Dear colleague,

For fermions with pair interactions, you can tell from the four-particle reduced density matrix whether a state has a definite energy, and the two-particle matrix of a nondegenerate ground state fixes that state completely. I prove both statements in Problems 1 to 4 and apply them to four fermions in two levels in Problems 5 to 9.

My premises are these. A fixed number N ≥ 4 of fermions occupies a finite set of orthonormal spin orbitals, labelled p, q, r, s, t, u, v, w. The operators obey a_p a†_q + a†_q a_p = δ_pq, while two creators, or two annihilators, anticommute. A bare Σ runs over every orbital label that occurs twice in a term. The Hamiltonian contains one-body and two-body terms and no others:

H = Σ h_pq a†_p a_q + ½ Σ U(pq;rs) a†_p a†_q a_s a_r.   (1)

Here h_pq = h_qp* and U(pq;rs) = U(qp;sr) = U(rs;pq)*, with a star for complex conjugation, so H is Hermitian.

Let ρ be a Hermitian operator of unit trace on the N-particle space, and write ⟨A⟩ = Tr(ρA). I call ρ a state if it is also positive semidefinite; it may be pure or mixed. With the abbreviation Γ(pq;rs) = a†_p a†_q a_s a_r, the reduced density matrices (RDMs) of ρ are

D₂(pq;rs) = ⟨Γ(pq;rs)⟩,
D₃(pqt;rsv) = ⟨a†_p a†_q a†_t a_v a_s a_r⟩,
D₄(pqtu;rsvw) = ⟨a†_p a†_q a†_t a†_u a_w a_v a_s a_r⟩.   (2)

Each is antisymmetric in the labels before the semicolon and in those after it. An RDM is called N-representable if some N-particle state produces it.

Problem 1. The energy from the 2-RDM

Show that D₄ determines D₃ and D₂. Then find coefficients K such that H = Σ K(pq;rs) Γ(pq;rs) on the N-particle space.

Solution. The sum Σ a†_u a_u counts particles. If it stands to the left of j annihilators that act on an N-particle vector, it has the value N − j. Setting the innermost labels in (2) equal and summing therefore gives

Σ D₄(pqtu;rsvu) = (N − 3) D₃(pqt;rsv),
Σ D₃(pqt;rst) = (N − 2) D₂(pq;rs).   (3)

Both factors are nonzero for N ≥ 4, so D₄ determines the other two matrices. The same counting gives two operator identities on the N-particle space:

Σ Γ(pq;rq) = (N − 1) a†_p a_r,
Σ Γ(pq;pq) = N(N − 1).

The first lets you write a one-body operator as a two-body operator. Define the reduced Hamiltonian

K(pq;rs) = [h_pr δ_qs + δ_pr h_qs − h_ps δ_qr − δ_ps h_qr] / [4(N − 1)] + [U(pq;rs) − U(pq;sr)]/4.   (4)

It changes sign when p and q are exchanged and when r and s are exchanged, as Γ does. Summed against Γ, each of the four terms in the first bracket, taken with its sign, gives N − 1 times the one-body part of (1). Each of the two terms in the second bracket gives Σ U(pq;rs) Γ(pq;rs). Hence

H = Σ K(pq;rs) Γ(pq;rs),
⟨H⟩ = Σ K(pq;rs) D₂(pq;rs).   (5)

The mean energy is thus a linear function of the 2-RDM.

Problem 2. The contracted Schrödinger equation

For a real number E define the residual

G(pq;rs) = ⟨Γ(pq;rs)(H − E)⟩.

Show that it vanishes in an eigenstate of energy E, and express the equation G = 0 through RDMs.

Solution. If HΨ = EΨ, the operator H − E annihilates Ψ before Γ acts, so every element of G is zero. By linearity the same holds for a mixture of eigenvectors that share the eigenvalue E.

To bring in the RDMs, insert (5) for H. You then need the product

Γ(pq;rs) Γ(tu;vw) = a†_p a†_q (a_s a_r a†_t a†_u) a_w a_v.

Moving the two creators in the parentheses to the left with the anticommutation rule gives

a_s a_r a†_t a†_u = δ_rt δ_su − δ_ru δ_st
 + δ_st a†_u a_r − δ_su a†_t a_r
 − δ_rt a†_u a_s + δ_ru a†_t a_s
 + a†_t a†_u a_s a_r.   (6)

Multiply by K(tu;vw), restore the outer operators, sum, and take the expectation value. The two terms in each of the first three lines of (6) contribute equally, because K is antisymmetric in t and u. The first line leaves two creators and two annihilators, and so gives D₂. The second and third lines leave three of each and give D₃. The last line gives D₄(pqtu;vwrs), which equals D₄(pqtu;rsvw) because moving one pair of labels past another is an even permutation. The equation G = 0 becomes

2 Σ K(rs;vw) D₂(pq;vw)
 + 2 Σ K(st;vw) D₃(pqt;vwr)
 − 2 Σ K(rt;vw) D₃(pqt;vws)
 + Σ K(tu;vw) D₄(pqtu;rsvw)
 = E D₂(pq;rs)   (7)

for all p, q, r, s. This is the contracted Schrödinger equation. Its left side minus its right side is G(pq;rs) for any ρ. At fixed E it is linear, and it couples the 2-, 3- and 4-RDM. No higher RDM enters, whatever the value of N, because a product of two Γ's contains four creators and four annihilators.

Problem 3. Nakatsuji's theorem

Let D₄ be N-representable, and let D₃ and D₂ follow from it by (3). Show that (7) holds if and only if every state that produces D₄ is an eigenstate of H with eigenvalue E, or a mixture of such eigenstates.

Solution. Problem 2 proves the "if" part. For the converse, contract the residual in two ways, once with the unit matrix and once with K. The operator identities of Problem 1 give

Σ G(pq;pq) = N(N − 1)(⟨H⟩ − E),
Σ K(pq;rs) G(pq;rs) = ⟨H(H − E)⟩ = ⟨H²⟩ − E⟨H⟩.   (8)

The second line rests on the premise that H has no terms beyond two-body ones: H is then a linear combination of the very operators Γ that appear in the residual. If G = 0, the first line makes E the mean energy, and the second then gives

⟨H⟩ = E,   ⟨H²⟩ − E² = 0.   (9)

It follows that ⟨(H − E)²⟩ = ⟨H²⟩ − 2E⟨H⟩ + E² = 0. Up to here I have used linearity and the unit trace of ρ, but not its positivity.

Now let ρ be a state that produces D₄. Write it as ρ = Σ_i λ_i |χ_i⟩⟨χ_i|, with orthonormal vectors χ_i and weights λ_i > 0. Since H − E is Hermitian,

0 = ⟨(H − E)²⟩ = Σ_i λ_i ‖(H − E)χ_i‖².

No term of this sum is negative, so each is zero, and Hχ_i = Eχ_i for every i. This proves the theorem.

The N-representable solutions of (7) are therefore the RDMs of the eigenstates, excited ones included, and of mixtures within one energy level. If the level E is nondegenerate, there is a single χ_i and the state is pure. For a state that does not solve (7), choose E = ⟨H⟩: the second line of (8) then gives you its energy variance as the residual contracted with K.

Problem 4. Rosina's theorem

Let H have a nondegenerate ground state Ψ₀ of energy E₀, and let E₁ > E₀ be the next eigenvalue. Show that no other N-particle state has the 2-RDM of Ψ₀. Find also a lower bound, in terms of D₂, on the ground-state population of an arbitrary state.

Solution. Take an orthonormal eigenbasis Ψ_n of H with eigenvalues E_n. In a state ρ the populations W_n = ⟨Ψ_n|ρ|Ψ_n⟩ are nonnegative and add up to 1. Therefore

⟨H⟩ − E₀ = Σ_n W_n (E_n − E₀) ≥ (E₁ − E₀)(1 − W₀).

By (5) the left side is known from D₂, and rearranging gives

W₀ ≥ 1 − [Σ K(pq;rs) D₂(pq;rs) − E₀] / (E₁ − E₀).   (10)

If ρ has the 2-RDM of Ψ₀, the square bracket is zero. Then W₀ = 1 and all other populations vanish. A positive semidefinite matrix obeys |ρ_mn|² ≤ W_m W_n, so its off-diagonal elements vanish too, and ρ = |Ψ₀⟩⟨Ψ₀|.

The 2-RDM of a nondegenerate ground state of a Hamiltonian (1) thus fixes the state, and with it D₃ and D₄. This proof does not use (7). Its premises are the form (5) of the energy, the positivity of ρ and the gap above E₀.

Problem 5. Four fermions in two levels

Take a Lipkin-type model with four sites k = 1, 2, 3, 4, each carrying a lower orbital (k−) and an upper orbital (k+), and put N = 4 fermions into these eight orbitals. With n_p = a†_p a_p, define

S_k = a†_(k+) a_(k−),
J₊ = Σ_k S_k,   J₋ = J₊†,
J_z = ½ Σ_k [n_(k+) − n_(k−)],

H = ε J_z − (V/2)(J₊² + J₋²),   (11)

where ε > 0 and V > 0. Check that the premises of both theorems hold, and find the ground state.

Solution. The term ε J_z is a one-body operator. Since S_k² = 0, the operator J₊² is the sum of S_k S_l over the 12 ordered pairs of different sites, and

S_k S_l = a†_(k+) a†_(l+) a_(l−) a_(k−)

is one of the Γ's. So (11) has the form (1).

The operators J_z and J± obey the commutation rules of angular momentum, and H conserves both J and the number of particles on each site. A singly occupied site carries a quasi-spin ½, while an empty or doubly occupied site carries quasi-spin 0. The 70 four-particle basis states fall into three classes.

• Four singly occupied sites give 16 states: one multiplet with J = 2, three with J = 1 and two with J = 0.
• One empty, one doubly occupied and two singly occupied sites give 48 states: 12 multiplets with J = 1 and 12 with J = 0.
• Two empty and two doubly occupied sites give 6 states with J = 0.

Within a multiplet use J₊|J,m⟩ = √[J(J + 1) − m(m + 1)] |J,m + 1⟩, where m is the eigenvalue of J_z. The interaction changes m by 2. A multiplet with J = 0 has energy 0. For J = 1 the state m = 0 has energy 0, and the states m = ±1 are coupled by −V, which gives the energies ±√(ε² + V²). For J = 2 the states m = ±1 are coupled three times as strongly, which gives ±√(ε² + 9V²).

There remain the three states of J = 2 with m = −2, 0, 2. I call them e₁, e₂, e₃, and their span the block. Write each configuration with its creators in the order of the sites. Then e₁ has all particles in the lower level, e₃ has all in the upper level, and e₂ is the sum of the six configurations with two particles up, divided by √6. With Δ = 2ε and g = V√6, the matrix of H in the block has the rows

(−Δ, −g, 0),
(−g, 0, −g),
(0, −g, Δ).   (12)

Its characteristic equation is E(E² − Ω²) = 0, where

Ω = √(Δ² + 2g²) = 2√(ε² + 3V²).

Multiplication by (12) confirms the normalised eigenvectors

Ψ₀ = (x, y, z) with energy −Ω,
Ψ_M = (g, −Δ, −g)/Ω with energy 0,
Ψ_T = (z, −y, x) with energy +Ω,

x = ½(1 + Δ/Ω),   y = g/Ω,   z = ½(1 − Δ/Ω).   (13)

The letters M and T stand for the middle and the top of the block. Because 4ε² + 12V² > ε² + 9V² > ε² + V², and because J = 2 occurs once, Ψ₀ is the nondegenerate ground state of the whole 70-dimensional space. The two lowest eigenvalues are

E₀ = −Ω,   E₁ = −√(ε² + 9V²).

The premises of Problems 3 and 4 are met.

Problem 6. Solving the contracted equation without positivity

Let ρ be a real symmetric matrix of unit trace in the block, and zero outside it. Do not require it to be positive. Reduce (7) to equations for the six elements of ρ, and solve them for any E ≠ 0.

Solution. First find the matrix of each Γ in the block. It is zero if Γ changes the number of particles on some site, or if it removes two particles from one site. Each remaining Γ is, up to a sign, a product of one-body operators on two different sites k and l, and changes m by 0, ±1 or ±2. A change by ±1 has no matrix element in the block. A change by 0 gives a diagonal matrix. Counting the configurations in e₂, you find

n_(k−) n_(l−) → diag(1, 1/6, 0),
n_(k+) n_(l−) → diag(0, 1/3, 0),
n_(k+) n_(l+) → diag(0, 1/6, 1),

and these three span all diagonal matrices. A change by +2 is made by S_k S_l, whose nonzero elements in the block are

⟨e₂|S_k S_l|e₁⟩ = ⟨e₃|S_k S_l|e₂⟩ = 1/√6.

A change by −2 is made by its adjoint. The whole 2-RDM is therefore fixed by three pair occupation numbers, the expectation values of the three products above, and by the pair-transfer amplitude C = ⟨S_k S_l⟩:

P₋₋ = ρ₁₁ + ρ₂₂/6,
P₊₋ = ρ₂₂/3,
P₊₊ = ρ₃₃ + ρ₂₂/6,
C = (ρ₁₂ + ρ₂₃)/√6.   (14)

From (12), the mean energy is ⟨H⟩ = 2ε(P₊₊ − P₋₋) − 12VC.

The residual is G = Tr(ΓR) with R = (H − E)ρ. Since H maps the block into itself, R too is zero outside it. The full set of equations (7) is thus equivalent to five conditions: R₁₁ = R₂₂ = R₃₃ = 0, R₁₂ + R₂₃ = 0 and R₂₁ + R₃₂ = 0. Written out in this order, they are

(Δ + E)ρ₁₁ + gρ₁₂ = 0,
Eρ₂₂ + g(ρ₁₂ + ρ₂₃) = 0,
(Δ − E)ρ₃₃ − gρ₂₃ = 0,
(Δ + E)ρ₁₂ + Eρ₂₃ + g(ρ₂₂ + ρ₃₃ + ρ₁₃) = 0,
Eρ₁₂ − (Δ − E)ρ₂₃ + g(ρ₁₁ + ρ₂₂ + ρ₁₃) = 0.   (15)

Subtracting the fifth from the fourth gives Δ(ρ₁₂ + ρ₂₃) = g(ρ₁₁ − ρ₃₃). Eliminate ρ₁₂ and ρ₂₃ from this with the first and third equations:

(Δ² + g² + ΔE)ρ₁₁ = (Δ² + g² − ΔE)ρ₃₃.

The two parentheses cannot vanish together. Hence ρ₁₁ = κ(Δ² + g² − ΔE) and ρ₃₃ = κ(Δ² + g² + ΔE) for some number κ, and ρ₁₂ + ρ₂₃ = −2κgE. For E ≠ 0 the second equation gives ρ₂₂ = 2κg², and the unit trace requires κ = 1/(2Ω²). The first, third and fifth equations then supply the off-diagonal elements. With η = Ω² − E², the solution is

ρ₁₁ = (Δ² + g² − ΔE)/(2Ω²),
ρ₂₂ = g²/Ω²,
ρ₃₃ = (Δ² + g² + ΔE)/(2Ω²),
ρ₁₂ = [g(Δ − E) − Δη/g]/(2Ω²),
ρ₂₃ = [−g(Δ + E) + Δη/g]/(2Ω²),
ρ₁₃ = [g² + (Δ²/g² − 2)η]/(2Ω²).   (16)

So the contracted equation has a solution for every real E ≠ 0, even below the ground-state energy. The RDMs of that solution are Hermitian, antisymmetric, normalised and linked by (3). These properties together with (7) do not quantise the energy.

Problem 7. Imposing N-representability

Find which of the solutions in the block have an N-representable 4-RDM. Would it be enough to require an N-representable 2-RDM?

Solution. Write |pqtu⟩ = a†_p a†_q a†_t a†_u |vac⟩, where |vac⟩ is the vacuum. On four-particle vectors the operator in the last line of (2) acts as |pqtu⟩⟨rsvw|, so

D₄(pqtu;rsvw) = ⟨rsvw|ρ|pqtu⟩.

For N = 4 the 4-RDM therefore determines ρ, and it is N-representable if and only if ρ is positive semidefinite.

Let W₀, W_M and W_T be the diagonal elements of ρ in the eigenvectors (13). Equations (9) were derived without positivity, so every solution of (15) obeys them. Together with the trace they read

W₀ + W_M + W_T = 1,
Ω(W_T − W₀) = E,
Ω²(W_T + W₀) = E².

Solving for the three elements gives

W₀ = E(E − Ω)/(2Ω²),
W_M = 1 − E²/Ω²,
W_T = E(E + Ω)/(2Ω²).   (17)

For −Ω < E < 0 the element W_T is negative. For 0 < E < Ω the element W₀ is negative, and for |E| > Ω the element W_M is negative. Positivity leaves the three values E = −Ω, 0 and Ω. At each of them one element in (17) is 1 and the other two are 0, so a positive ρ is the projector on the corresponding eigenvector. Each projector solves (15) by Problem 2. The N-representable solutions in the block are thus its three eigenstates, as Nakatsuji's theorem requires. Since the solution for E ≠ 0 is unique, (16) at E = −Ω and E = Ω is the projector on Ψ₀ and on Ψ_T respectively.

The diagonal elements W₀, W_M and W_T of (17) are plotted against E/Ω, which makes the curves the same for all ε and V. You can see that one of the three lies below zero at every energy except E/Ω = −1, 0 and 1. At each of these three points two curves cross on the zero line while the third has the value 1, and only there is ρ a state.

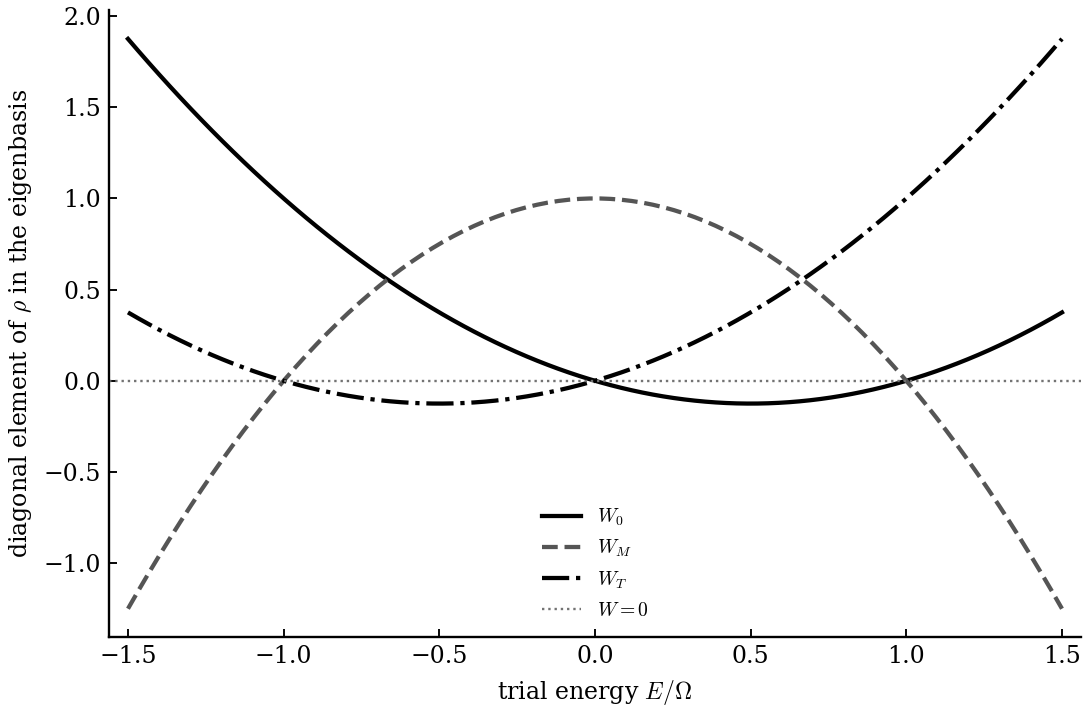

For the second question, note that (14) involves ρ₁₁, ρ₂₂, ρ₃₃ and the sum ρ₁₂ + ρ₂₃ = −gE/Ω². In the solution (16) all four are polynomials of at most first degree in E. The 2-RDM at any E is therefore the linear interpolation between its values at −Ω and Ω, which is the 2-RDM of

½(1 − E/Ω) |Ψ₀⟩⟨Ψ₀| + ½(1 + E/Ω) |Ψ_T⟩⟨Ψ_T|.

For 0 < |E| < Ω both weights are positive, so this mixture is a state. The solution (16) then has an N-representable 2-RDM, although its 4-RDM is not N-representable. The premise on D₄ in Problem 3 cannot be replaced by the same premise on D₂.

Problem 8. An excited state that its 2-RDM does not fix

Compare the eigenstate Ψ_M with the normalised vector Φ = (g, Δ, −g)/Ω. Do their 2-RDMs differ, and does Φ solve the contracted equation?

Solution. The two vectors differ in the sign of the middle amplitude, so their projectors have the same diagonal. In both, ρ₁₂ + ρ₂₃ = 0, because the first and third amplitudes are opposite. By (14) they share one 2-RDM, and by (5) both have mean energy 0. The first line of (8) then leaves E = 0 as the one value at which Φ could solve (7).

From (12), HΦ = −(2Δg/Ω)(1, 0, 1). For ρ = |Φ⟩⟨Φ| and E = 0, the elements of R that enter the residual are

R₁₁ = −2Δg²/Ω²,   R₂₂ = 0,   R₃₃ = 2Δg²/Ω²,
R₁₂ + R₂₃ = R₂₁ + R₃₂ = −2Δ²g/Ω².

Four of the five conditions fail. The contraction with K in (8) equals Tr(HR), and gives the energy variance of Φ:

σ² = Δ(R₃₃ − R₁₁) − g(R₁₂ + R₂₃ + R₂₁ + R₃₂) = 8Δ²g²/Ω².

This agrees with the squared norm of HΦ. An eigenstate and a state of nonzero energy variance can thus share a 2-RDM, and the contracted equation tells them apart through the higher RDMs. Rosina's conclusion does not extend to arbitrary eigenstates.

Problem 9. The model in numbers

Take the assumed model parameters ε = 1 meV and V = 0.5 meV.

(a) Find the ground-state energy, the gap and the ground-state 2-RDM.
(b) Recover the state from that 2-RDM, and predict the four-particle amplitude ⟨S₁S₂S₃S₄⟩.
(c) Test the solutions (16) at the trial energies −2 meV and −3 meV, and find the energy spread of Φ.
(d) Suppose that you prepare a four-particle state and obtain two made-up readings: a mean number N₊ = 0.52 of particles in the upper level, and an average C_av = 0.185 of Re⟨S_k S_l⟩ over the 12 ordered pairs. Bound its ground-state population.

Solution. (a) Problem 5 gives E₀ = −2.646 meV and E₁ = −1.803 meV, so the gap is 0.843 meV. The amplitudes (13) are x = 0.8780, y = 0.4629 and z = 0.1220. Inserting their products into (14) gives

P₋₋ = 0.8065,
P₊₋ = 0.07143,
P₊₊ = 0.05061,
C = 0.1890.

From these, 2ε(P₊₊ − P₋₋) − 12VC = −2.646 meV, which is E₀.

(b) Look for a vector in the block with unknown complex amplitudes x, y, z that has this 2-RDM. The diagonal matrices of Problem 6 fix the moduli:

|x|² = P₋₋ − P₊₋/2 = 0.771,
|y|² = 3P₊₋ = 0.214,
|z|² = P₊₊ − P₊₋/2 = 0.0149.

The pair-transfer amplitude is (y*x + z*y)/√6. The value of C in (a) equals |y|(|x| + |z|)/√6, which requires both products y*x and z*y to be real and positive. The three amplitudes therefore share one phase, and you have recovered Ψ₀. By Rosina's theorem no other state in the 70-dimensional space, pure or mixed, has this 2-RDM.

The operator S₁S₂S₃S₄ turns e₁ into e₃ and annihilates every other configuration. Its expectation value, an element of D₄, thus follows from the pair occupation numbers:

⟨S₁S₂S₃S₄⟩ = xz = √[(P₋₋ − P₊₋/2)(P₊₊ − P₊₋/2)] = 0.107.

(c) At E = −2 meV, which lies between E₀ and 0, the solution (16) satisfies every equation (7) and has an N-representable 2-RDM. Yet (17) gives W_T = −0.0923, so its 4-RDM belongs to no state. At E = −3 meV, below E₀, (17) gives W_M = −0.286, and this solution is excluded too. The vector Φ has an N-representable 4-RDM but fails (7), with an energy spread σ = 2.62 meV.

(d) For any four-particle state ⟨J_z⟩ = N₊ − 2 and ⟨J₊² + J₋²⟩ = 24 C_av. Equation (11) then gives

⟨H⟩ = ε(N₊ − 2) − 12VC_av = −2.590 meV,

which lies 0.056 meV above E₀. The bound (10) yields W₀ ≥ 0.93. Within the model, your two readings of one- and two-particle quantities therefore bound the overlap with the full four-particle ground state, whether or not the prepared state is pure or confined to the block. At the ground-state values N₊ = 2 − 2Δ/Ω = 0.488 and C_av = V/Ω = 0.189, the bound becomes W₀ = 1, and the prepared state is Ψ₀.

With best regards